Dear colleague,

The logarithmic law for the depth etched into your graded layer assumes that the surface recedes, at each instant, at the rate of a uniform film with the composition that originally lay at that depth. I call this the local assumption. Here I locate it in the derivation, replace it by a reaction layer of finite thickness, and work out the first correction for your annealed transition from Si$_{0.8}$Ge$_{0.2}$ to silicon over 3 nm.

\paragraph{Where the assumption enters.}
I take a planar etch front, constant conditions in the halogen plasma, a constant wafer temperature, and a number density $n$ of atoms in the solid that is independent of composition. The depth $z$ is measured into the wafer from the top of the grade, and the clock reads $t=0$ when the surface passes $z=0$. I model the germanium fraction left by the anneal as
\begin{equation}
y(z)=\begin{cases}
y_0, & z\le 0,\\
y_0-gz, & 0\le z\le L,\\
0, & z\ge L,
\end{cases}
\qquad g=\frac{y_0}{L}.
\label{eq:profile}
\end{equation}
A uniform film with a fraction $y$ between $0$ and $y_0$ is taken to etch, in the steady state, at the rate
\begin{equation}
R_{\mathrm{ss}}(y)=R_0\,e^{c(y-y_0)},
\label{eq:steady}
\end{equation}
where the rate $R_0$ at $y_0$ and the coefficient $c>0$ are assumed parameters. I abbreviate $a=cg$ and $S=e^{cy_0}=e^{aL}$. Thus $S$ is the selectivity of the alloy to silicon, and silicon etches at $R_{\mathrm{Si}}=R_0/S$.

The local assumption is the first equality in
\begin{equation}
\frac{dz}{dt}=R_{\mathrm{ss}}\bigl(y(z)\bigr)=R_0\,e^{-az},\qquad 0\le z\le L.
\label{eq:local}
\end{equation}
Separating the variables and integrating from the top of the grade gives
\begin{equation}
t_0(z)=\frac{e^{az}-1}{aR_0},\qquad
z_0(t)=\frac{1}{a}\ln\left(1+aR_0t\right),
\label{eq:log}
\end{equation}
where the subscript on $t_0$ and $z_0$ marks the local prediction. The logarithm holds until $y$ reaches zero, at the clearing time
\begin{equation}
T_0=\frac{S-1}{aR_0}.
\label{eq:T0}
\end{equation}
Equation~\eqref{eq:steady} describes steady states on uniform films, whereas Eq.~\eqref{eq:local} applies it to a surface that meets a changing composition. That step requires the surface to be unaffected both by the material beneath it and by the material it has already passed through. I now drop this requirement and keep the other premises.

\paragraph{A reaction layer.}
Let the etch proceed through a layer with the following properties.
\begin{enumerate}
\item It extends from the surface at $z$ to the depth $z+w$ and holds $nw$ atoms of silicon and germanium per unit area. Its assumed thickness $w$ is constant and smaller than $L$. Halogen atoms are not counted in $w$ or $z$, and the solid below the layer retains the profile~\eqref{eq:profile}.
\item It is well mixed, with a single germanium fraction $x$, and at the fixed plasma conditions the etch rate is a function of $x$ alone.
\item The germanium fraction among the atoms leaving the surface is $u=sx$. The assumed constant $s$ exceeds unity if germanium is removed preferentially. I treat it as independent of $c$ and require $s\ge y_0$, so that $x\le1$ when $u\le y_0$.
\item The layer has reached its steady state in the uniform alloy before its lower face touches the grade.
\end{enumerate}

When the surface advances by $dz$, a number $n\,dz$ of atoms per unit area enters the layer from below, with germanium fraction $y(z+w)$. The same number leaves at the top, with fraction $u$. Conservation of germanium reads $nw\,dx=n\,[y(z+w)-u]\,dz$, or
\begin{equation}
\ell\,\frac{du}{dz}+u=y(z+w),\qquad \ell=\frac{w}{s}.
\label{eq:balance}
\end{equation}
Time does not appear, so the composition can be found as a function of depth before the motion is known.

The dependence of the rate on $x$ is already fixed by the uniform films. On such a film the steady solution of Eq.~\eqref{eq:balance} is $u=y$, that is, $x=y/s$, and the rate must then equal $R_{\mathrm{ss}}(y)$. By the second property the rate at any $x$ in this range is therefore $R_{\mathrm{ss}}(sx)$, and Eq.~\eqref{eq:local} is replaced by
\begin{equation}
\frac{dz}{dt}=R_0\,e^{c[u(z)-y_0]}.
\label{eq:motion}
\end{equation}
Every choice of $w$ and $s$ reproduces the same steady rates, so your steady rates on uniform films cannot determine either parameter.

\paragraph{The composition that sets the rate.}
The solution of Eq.~\eqref{eq:balance} with $u=y_0$ for $z\le-w$ is
\begin{equation}
u(z)=\int_0^\infty e^{-v}\,y(z+w-\ell v)\,dv .
\label{eq:kernel}
\end{equation}
The weight $e^{-v}$ is positive and has unit integral. Hence $u$ stays between $0$ and $y_0$, the range in which Eq.~\eqref{eq:steady} was laid down. The mean of $v$ is unity, so the average is centred on the depth $z+\delta$, with
\begin{equation}
\delta=w-\ell=w\left(1-\frac1s\right).
\label{eq:delta}
\end{equation}
Two effects compete in $\delta$. The layer draws its material from a distance $w$ ahead of the surface, and it retains germanium over an etched distance $\ell$. They cancel for $s=1$, and the first prevails for $s>1$.

For the profile~\eqref{eq:profile} the integral gives
\begin{equation}
u(z)=y_0-g\,\bigl[h(z+w)-h(z+w-L)\bigr],
\label{eq:u}
\end{equation}
where
\begin{equation}
h(\zeta)=\begin{cases}
0, & \zeta\le0,\\
\zeta-\ell\left(1-e^{-\zeta/\ell}\right), & \zeta\ge0.
\end{cases}
\label{eq:h}
\end{equation}
You can verify this from $\ell h'+h=\zeta$ for $\zeta\ge0$ and $h(0)=0$. Once the lower face of the layer has entered the silicon, Eq.~\eqref{eq:u} reduces to
\begin{equation}
u(z)=g\ell\left(1-e^{-L/\ell}\right)e^{-(z+w-L)/\ell},\qquad z\ge L-w.
\label{eq:tail}
\end{equation}

The length $\delta$ also follows from counting atoms. The integral of $u$ from $z=-w$ to infinity is $y_0\ell+y_0L/2$, while that of $y$ is $y_0w+y_0L/2$. The difference, multiplied by $n$, is $ny_0\delta$. For $s>1$ this is the germanium per unit area that the layer lost while it established its steady state in the uniform alloy, and which is therefore missing from the products later.

\paragraph{The first correction.}
Inserting Eq.~\eqref{eq:u} in Eq.~\eqref{eq:motion} and using $w/\ell=s$, I obtain the time needed to reach a depth $z\ge0$:
\begin{equation}
t(z)=\frac{1}{R_0}\int_0^z
\exp\Bigl\{a\bigl[z'+\delta+\ell e^{-s}e^{-z'/\ell}-h(z'+w-L)\bigr]\Bigr\}\,dz'.
\label{eq:time}
\end{equation}
I expand in $w$ at fixed $s$, $a$ and $L$, and at a fixed depth $0<z\le L$. Three terms in the exponent distinguish this integral from the local one. The shift $\delta$ is of order $w$ and acts over the whole path. The term in $e^{-z'/\ell}$ comes from the upper corner of the profile; it is of order $w$ and acts over a distance of order $\ell$. The term in $h$ comes from the lower corner; it lies between $0$ and $w$ and vanishes for $z'\le L-w$. Each corner thus changes the time at order $w^2$, and the first order comes from the shift:
\begin{equation}
t(z)=t_0(z)\,(1+a\delta)+O(w^2).
\label{eq:firsttime}
\end{equation}
At a fixed time, the corresponding change in depth is minus the delay $a\delta\,t_0$ multiplied by the local rate $R_0e^{-az_0}$. With Eq.~\eqref{eq:log} this gives
\begin{equation}
z(t)=z_0(t)-\delta\left(1-e^{-az_0(t)}\right)+O(w^2).
\label{eq:firstdepth}
\end{equation}
For $s>1$ the surface lags behind the local prediction, and the first-order lag grows from zero while remaining smaller than $\delta$.

The relative first-order correction to the clearing time is
\begin{equation}
\varepsilon_1=a\delta=cy_0\,\frac{w}{L}\left(1-\frac1s\right).
\label{eq:eps1}
\end{equation}
It varies inversely with the width of the grade. The delay itself,
\begin{equation}
\varepsilon_1T_0=\delta\left(\frac{1}{R_{\mathrm{Si}}}-\frac{1}{R_0}\right),
\label{eq:delay}
\end{equation}
is independent of that width: it is the time lost by etching a thickness $\delta$ of silicon in place of the same thickness of alloy.

In the window $0\le z\le L-w$ the shift can be kept to all orders. There the term in $h$ is absent from Eq.~\eqref{eq:time}, and the upper corner multiplies the integrand by a factor between $1$ and $\exp(a\ell e^{-s})$. Therefore
\begin{equation}
e^{a\delta}\,t_0(z)\le t(z)\le e^{a\delta}\,t_0(z)\,\exp\left(a\ell e^{-s}\right).
\label{eq:bounds}
\end{equation}
Inverting the lower bound gives
\begin{equation}
z(t)\simeq\frac1a\ln\left(1+aR_0e^{-a\delta}\,t\right).
\label{eq:newlog}
\end{equation}
To the accuracy in time set by Eq.~\eqref{eq:bounds}, the penetration remains logarithmic with the same length $1/a$, and $R_0$ is replaced by $R_0e^{-a\delta}$.

\paragraph{The error of the first correction.}
The clearing time $T=t(L)$ involves both corners, whose leading contributions follow by expanding the integrand to first order in each corner term. At the upper corner the factor $e^{a(z'+\delta)}$ equals $1+O(w)$, so this corner adds $a\ell^2e^{-s}$ to $R_0T$. At the lower corner the same factor equals $S+O(w)$, so that corner subtracts $aSH$, where
\begin{equation}
H=\int_0^w h(\zeta)\,d\zeta=\frac{\delta^2+\ell^2}{2}-\ell^2e^{-s}.
\label{eq:H}
\end{equation}
Including the quadratic term of $e^{a\delta}$ and dividing by $R_0T_0=(S-1)/a$, I find
\begin{equation}
\frac{T}{T_0}=1+\varepsilon_1+\varepsilon_2+O(w^3),\qquad
\varepsilon_2=a^2\left[\frac{\delta^2}{2}+\frac{\ell^2e^{-s}-SH}{S-1}\right].
\label{eq:eps2}
\end{equation}

\paragraph{The size in your grade.}
Your structure has $y_0=0.2$ and $L=3$ nm. For the etch I assume $c=8$ and $R_0=0.5$ nm/s, and for the layer I assume $w=0.6$ nm and $s=3$. The results below belong to the model with these assumed values and are not measured properties of SiGe.

The selectivity is $S=4.95$, the length in the logarithm is $1/a=1.88$ nm, and the local clearing time is $T_0=14.8$ s. The layer has $\ell=0.20$ nm and $\delta=0.40$ nm. The first correction lengthens the clearing time by $21.3$\%, or $3.16$ s. Numerical integration of Eq.~\eqref{eq:time} gives $T=17.8$ s, an increase of $20.1$\%. The first-order term thus overestimates the full correction by less than a tenth of it, and adding $\varepsilon_2=-1.20$\% removes more than nine tenths of that difference.

If you stop the etch at $T_0$, Eq.~\eqref{eq:firstdepth} places the surface $\delta(1-1/S)=0.319$ nm above the bottom of the grade. Solving $t(z)=T_0$ with the full integral gives $0.305$ nm, which is $10.2$\% of the graded thickness.

The table gives the relative change in clearing time for the assumed layer, for half and twice its thickness, and for a layer without preferential removal.
\begin{center}
\begin{tabular}{ccccc}
\hline
$w$ (nm) & $s$ & $\varepsilon_1$ (\%) & $\varepsilon_1+\varepsilon_2$ (\%) & $T/T_0-1$ (\%)\\
\hline
$0.3$ & $3$ & $10.67$ & $10.37$ & $10.36$\\
$0.6$ & $3$ & $21.33$ & $20.13$ & $20.10$\\
$1.2$ & $3$ & $42.67$ & $37.85$ & $37.64$\\
$0.6$ & $1$ & $0$ & $-0.74$ & $-0.12$\\
\hline
\end{tabular}
\end{center}
In the first three rows the error of $\varepsilon_1$ grows about fourfold with each doubling of $w$, as Eq.~\eqref{eq:eps2} predicts. In the last row $\varepsilon_1$ vanishes and the terms beyond second order are comparable with $\varepsilon_2$, but the full change is below one percent in magnitude. At this thickness, the correction of about a fifth therefore requires preferential removal as well as mixing.

\paragraph{What your measurements can determine.}
In the window $0\le z\le L-w$, which here ends at $2.4$ nm, Eqs.~\eqref{eq:motion} and~\eqref{eq:u} give
\begin{equation}
\ln\left(\frac{1}{R_0}\frac{dz}{dt}\right)=-az-a\delta-a\ell e^{-s}e^{-z/\ell}.
\label{eq:line}
\end{equation}
The last term is at most $0.0053$ in magnitude, against $a\delta=0.213$. Up to that term, the logarithm of the rate falls linearly with depth with the slope $-a$, whether or not the layer is present. A good logarithmic fit is therefore no proof of the local assumption. The layer appears in the intercept: the line extrapolates at $z=0$ to a rate of $0.808\,R_0$. If instead the local assumption held and the grade began a distance $\delta$ higher than you supposed, you would obtain the same line. To extract $\delta$ you need $R_0$ from a uniform film and an independent location of the grade, with an uncertainty smaller than $\delta$.

The plot below shows the logarithm of the rate against $z/L$ for your grade with $c=8$, under the local assumption and from Eqs.~\eqref{eq:motion} and~\eqref{eq:u} for a layer with $w=0.6$ nm. For $s=3$ the curve runs almost parallel to the local line up to $z=L-w$, lower by about $a\delta=0.213$, and then levels off toward the rate of silicon. For $s=1$ the shift vanishes, and the layer only rounds the two corners, slowing the etch near the top of the grade and speeding it up near the bottom.

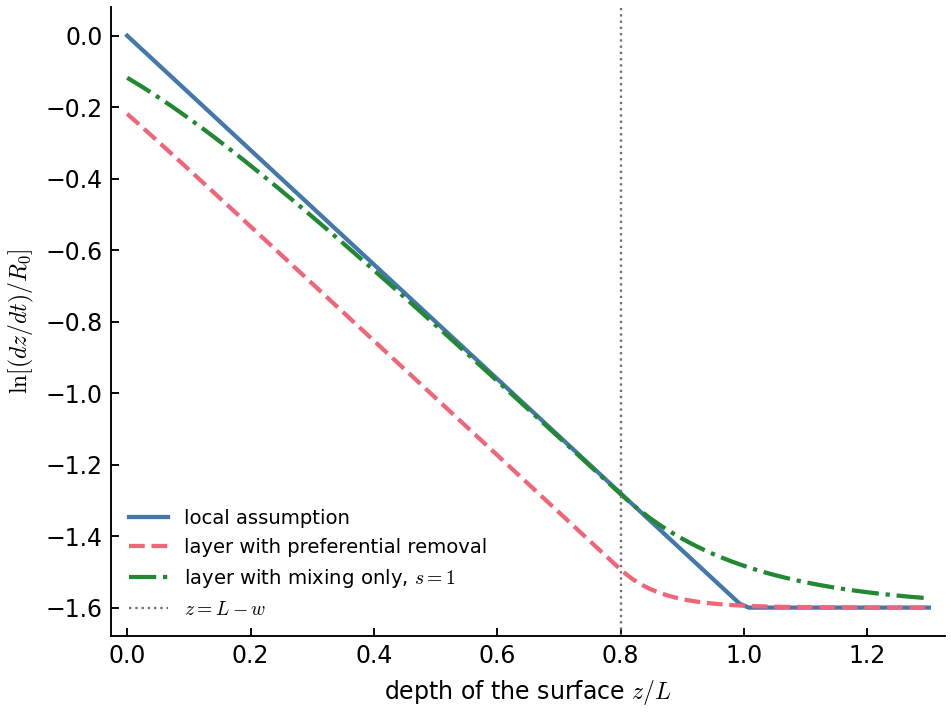

The same shift affects an end point based on the germanium fraction $u$ of the atoms leaving the surface. Under the local assumption $u=y$, so $u$ falls to $y_0/2$ at $z=L/2=1.50$ nm. With the layer, Eq.~\eqref{eq:u} puts this point at $1.10$ nm, which is $L/2-\delta$ up to the upper-corner term. Beyond $z=L-w$, Eq.~\eqref{eq:tail} makes $\ln u$ fall linearly with depth with the slope $-1/\ell$, whatever the origin of $z$. From that slope and the intercept of Eq.~\eqref{eq:line} you obtain both parameters of the layer, $w=\delta+\ell$ and $s=1+\delta/\ell$.